Dear colleague,

Whether your KTa$_{1-x}$Nb$_x$O$_3$ orders or freezes as a dipole glass depends, in the model below, on two numbers.

**Model and scaling.** Each Nb carries an Ising dipole $\pm d^*$ along $z$, placed at random with density $n$. The host has permittivity $\varepsilon$ and correlation radius $r_c$. Added charges $\pm Q$ have density $n_q$ and random signs. The temperature is zero, and no depolarising field acts (long needle along $z$). Units are SI.

Fields are measured in $E_0=nd^*/(\varepsilon_0\varepsilon)$ and lengths in $r_c$. A dipole's field is then $k(\mathbf r)/\nu$, with $\nu=nr_c^3$. I take the transform of $k$ as $(1-q_z^2/q^2)/(1+q^2)$, so with $\mu=\cos\theta$

$$4\pi r^3k=\mu^2[3-e^{-r}(3+3r+r^2)]-[1-e^{-r}(1+r+r^2)].$$

For charge fields $Q\mu/(4\pi\varepsilon_0\varepsilon r^2)$, Markov averaging gives the factor $e^{-(wt)^{3/2}}$, with

$$w=\frac{Q}{2nd^*}\left(\frac{4n_q}{15}\right)^{2/3}.$$

Permittivity has cancelled. Setting the mean dipole sign $m$ equal to the mean sign of the field and linearising in $m$, the unpolarised state becomes unstable when

$$S=\frac2\pi\int_0^\infty\frac{dt}{t}\,e^{-F_1-(wt)^{3/2}}F_2>1,$$

where $F_1=\nu\int(1-\cos\frac{tk}{\nu})\,d^3r$ and $F_2=\nu\int\sin\frac{tk}{\nu}\,d^3r$.

**Dilute, $\nu\ll1$, $w=0$.** The tail $k\to(3\mu^2-1)/(4\pi r^3)$ gives $F_1=\delta t/E_0$, a Lorentzian of half-width

$$\delta=\frac{8\pi^2}{9\sqrt3}\,\frac{nd^*}{4\pi\varepsilon_0\varepsilon}.$$

It also gives $F_2=\kappa t$: the needle contributes $1/3$ and the sine integral the rest, so

$$\kappa=\tfrac19+\tfrac{2}{9\sqrt3}\ln(2+\sqrt3)=0.280.$$

Order would need $\kappa E_0/\delta>\pi/2$. Instead $S\to2\kappa E_0/(\pi\delta)=0.442$, a glass. Charges only shrink the integrand.

The first correction follows from $\int_0^\infty \sin(xk)\,dx/x=\frac\pi2\,\mathrm{sgn}\,k$. It is $\nu\int[\mathrm{sgn}\,k-\mathrm{sgn}(3\mu^2-1)]\,d^3r=185\,\nu$.

**Dense, $\nu\gg1$, $w=0$.** Expanding the cosine gives a Gaussian. By Parseval's theorem, $\sigma/E_0=(15\pi\nu)^{-1/2}$. Near a dipole $k\to(1+\mu^2)/(8\pi r)$, which adds $-t^3/(560\pi\nu^2)$ to $F_1$. Hence

$$S=\sqrt{30\nu}+\tfrac{45}{28}+\dots$$

**Crossovers.** The widths $\delta$ and $\sigma$ are equal at $\nu=0.131$. Since $S$ passes from below 1 to above 1, a critical $\nu$ exists. The Gaussian criterion $E_0/\sigma=\sqrt{\pi/2}$ would put it at $1/30$, but there the correction $45/28$ exceeds the leading term. Extrapolating the dilute law to $S=1$ gives the estimate $\nu\approx0.0030$.

**Charges in the dense regime.** With $s=\sigma/E_0$:

- $w\ll s$: $S\simeq\sqrt{30\nu}\,[1-0.860\,(w/s)^{3/2}]$.
- $w\gg s$: $S\simeq\dfrac{2}{\pi}\left[\dfrac{\Gamma(5/3)}{w}-\dfrac{s^2}{3w^3}\right]$.

The leading terms meet at $w/s=0.720$. Setting $S=1$ in the second line gives

$$w_c=\frac{2\Gamma(5/3)}{\pi}\left[1-\frac{\pi}{180\,\Gamma(5/3)^3\,\nu}\right].$$

Order requires $w<w_c$, so to leading order the tolerated charge density is

$$n_{q,c}=\frac{15}{4}\left[\frac{4\Gamma(5/3)\,nd^*}{\pi Q}\right]^{3/2}\propto x^{3/2}.$$

**Numbers for $x=0.02$.** I assume a cubic cell edge of 0.4 nm, $r_c=2$ nm, $d^*/e=0.1$ nm and $Q=e$. Then $n=3.12 \times 10^{20}$ cm$^{-3}$ and $\nu=2.5$. The correction lowers $w_c$ by 0.95 % to 0.569. The model therefore loses ferroelectric order above $n_q=2.52 \times 10^{19}$ cm$^{-3}$, or 0.16 charges per hundred cells. Doubling $x$ at fixed $d^*$ raises that leading-order tolerance by a factor 2.83.

How much charge disorder can the ordered state tolerate at this composition? The plot shows $S$ against $w$ at fixed $\nu=2.5$, from the dense-regime integral with $F_1=s^2t^2/2$ and $F_2=t$, together with its leading terms for weak and strong charge disorder. The full curve bends from the charge-free plateau to the $1/w$ law and falls below 1 at $w_c=0.569$, where ferroelectric order is lost.

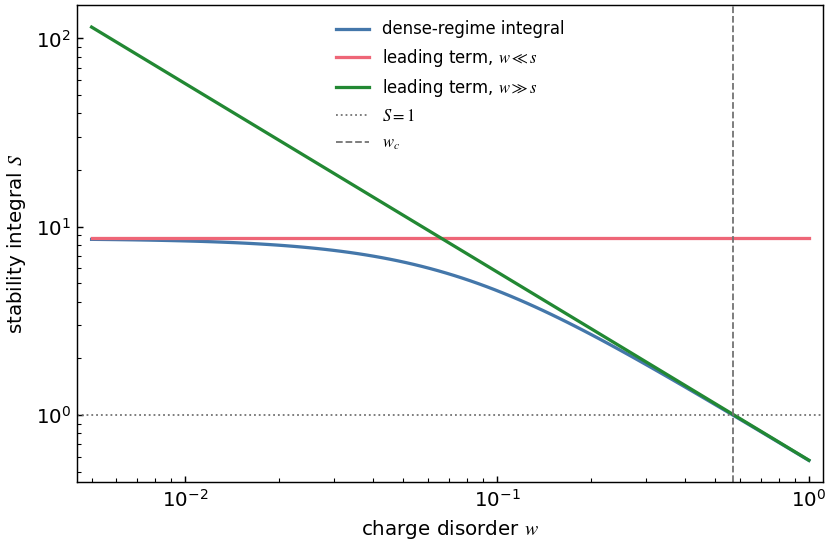

